# When the fingers share their luck

A device has $N$ parallel nMOS fingers under fixed stress and fails at the first hot-carrier failure of any finger. Each finger lifetime is lognormal with median $t_{50}$ and standard deviation $s$ of $\ln t$. Let $\Phi$ and $\varphi$ be the standard normal distribution function and density. If the fingers are independent, the median device lifetime is

$$t_{\rm med}=t_{50}\,e^{s z_N},\qquad \Phi(z_N)=1-2^{-1/N}.$$

**Pause 1.** Where does independence enter?

It turns the probability that all fingers survive into a product. At $\ln t=\ln t_{50}+sx$ this product is $[1-\Phi(x)]^N$, and setting it to $1/2$ gives $z_N$.

## Drop independence

Give every pair of log lifetimes in a device the correlation $\rho$, with $0\le\rho<1$, through a shared term $Y$:

$$\ln t_i=\ln t_{50}+s\left(\sqrt{\rho}\,Y+\sqrt{1-\rho}\,X_i\right).$$

Here $Y$ and all $X_i$ are independent standard normal variables, and $Y$ varies from device to device. Each finger keeps its original lognormal distribution.

**Pause 2.** Does sharing lengthen or shorten the median first failure? Write down your guess.

For a given $Y$ the fingers are independent again. With $G(x)=1-[1-\Phi(x)]^N$, the median $\ln t_{\rm med}=\ln t_{50}+sw$ therefore obeys

$$\left\langle G\!\left(\frac{w-\sqrt{\rho}\,Y}{\sqrt{1-\rho}}\right)\right\rangle_Y=\frac12 .$$

Expand for small $\rho$ at fixed $N$. Odd powers of $Y$ average to zero and $\langle Y^2\rangle=1$, so

$$G(w)+\frac{\rho}{2}\left[w\,G'(w)+G''(w)\right]+O(\rho^2)=\frac12 .$$

Insert $w=z_N+\rho\,c_N+O(\rho^2)$ and use $G(z_N)=1/2$:

$$c_N=-\frac12\left[z_N+\frac{G''(z_N)}{G'(z_N)}\right].$$

**Pause 3.** Differentiate $G'=N(1-\Phi)^{N-1}\varphi$ before reading on. Which term cancels?

Since $\varphi'(x)=-x\varphi(x)$,

$$\frac{G''(z_N)}{G'(z_N)}=-z_N-(N-1)\frac{\varphi(z_N)}{1-\Phi(z_N)} .$$

The $z_N$ terms cancel. With $1-\Phi(z_N)=2^{-1/N}$,

$$\boxed{c_N=\frac{N-1}{2}\,2^{1/N}\varphi(z_N)},\qquad t_{\rm med}=t_{50}\,e^{s(z_N+\rho c_N)+O(\rho^2)} .$$

For $N>1$ the coefficient is positive, so a small shared term lengthens the median. For $N=1$ it vanishes, as it must when the single-finger distribution is unchanged.

## Size for the finger array

Take $N=$ 1000, with assumed model parameters $s=$ 0.5 and $\rho=$ 0.1.

**Pause 4.** Estimate the percentage change in the median, then compare:

| Quantity | Value |
|---|---|
| $z_N$ | −3.198 |
| $t_{\rm med}/t_{50}$, independent fingers | 0.202 |
| $c_N$ | 1.20 |
| First-order shift of $\ln t_{\rm med}$, $s\rho c_N$ | 0.0600 |
| First-order increase of $t_{\rm med}$ | 6.19 % |
| Increase from the unexpanded median equation | 7.45 % |

The last row comes from solving the averaged equation for $w$ numerically. It exceeds the first-order increase, so in this model the higher orders in $\rho$ add to the lengthening. Assuming independence here underestimates the median device lifetime.

The curve for correlated fingers reaches one half later than the curve for independent fingers, which is the lengthening of the median. Plotted is the fraction of devices that have failed by time $t$, for $N=$ 1000 and $s=$ 0.5, with $\rho=$ 0.1 for the correlated fingers and no expansion in $\rho$.

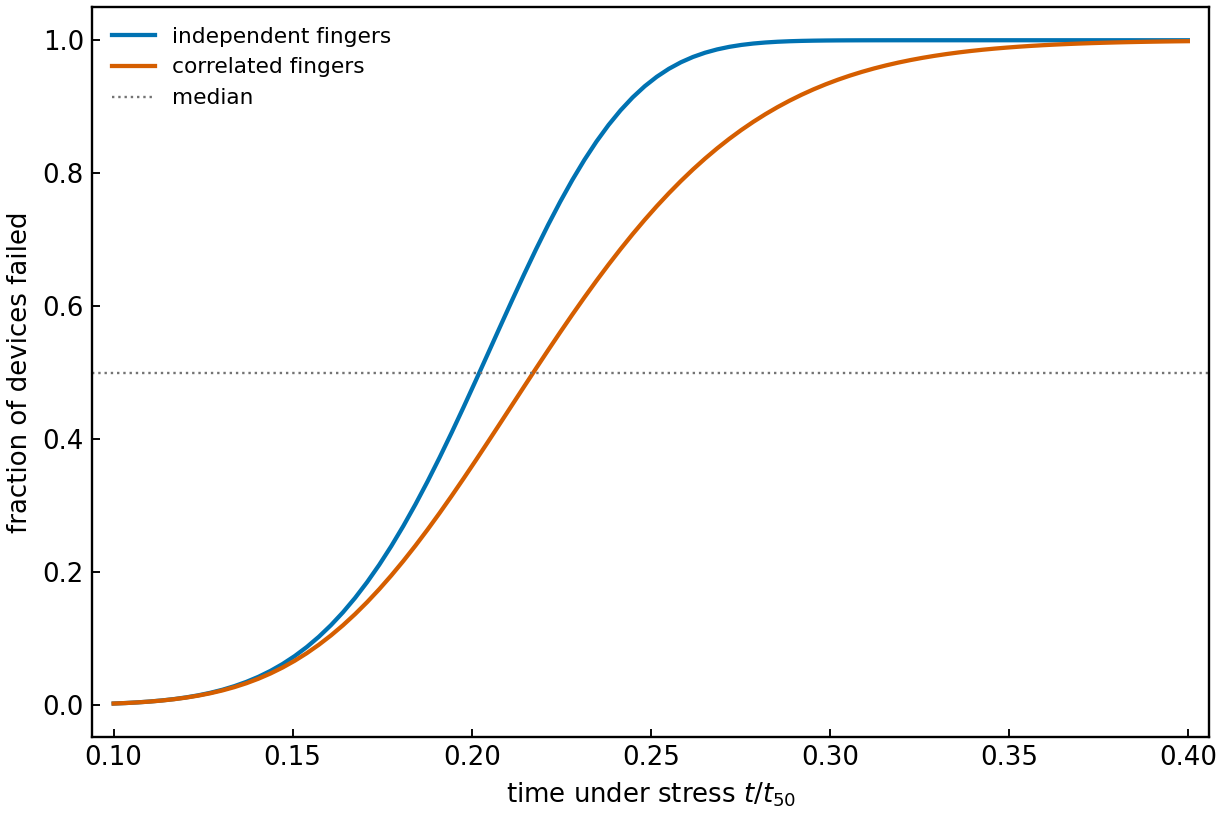

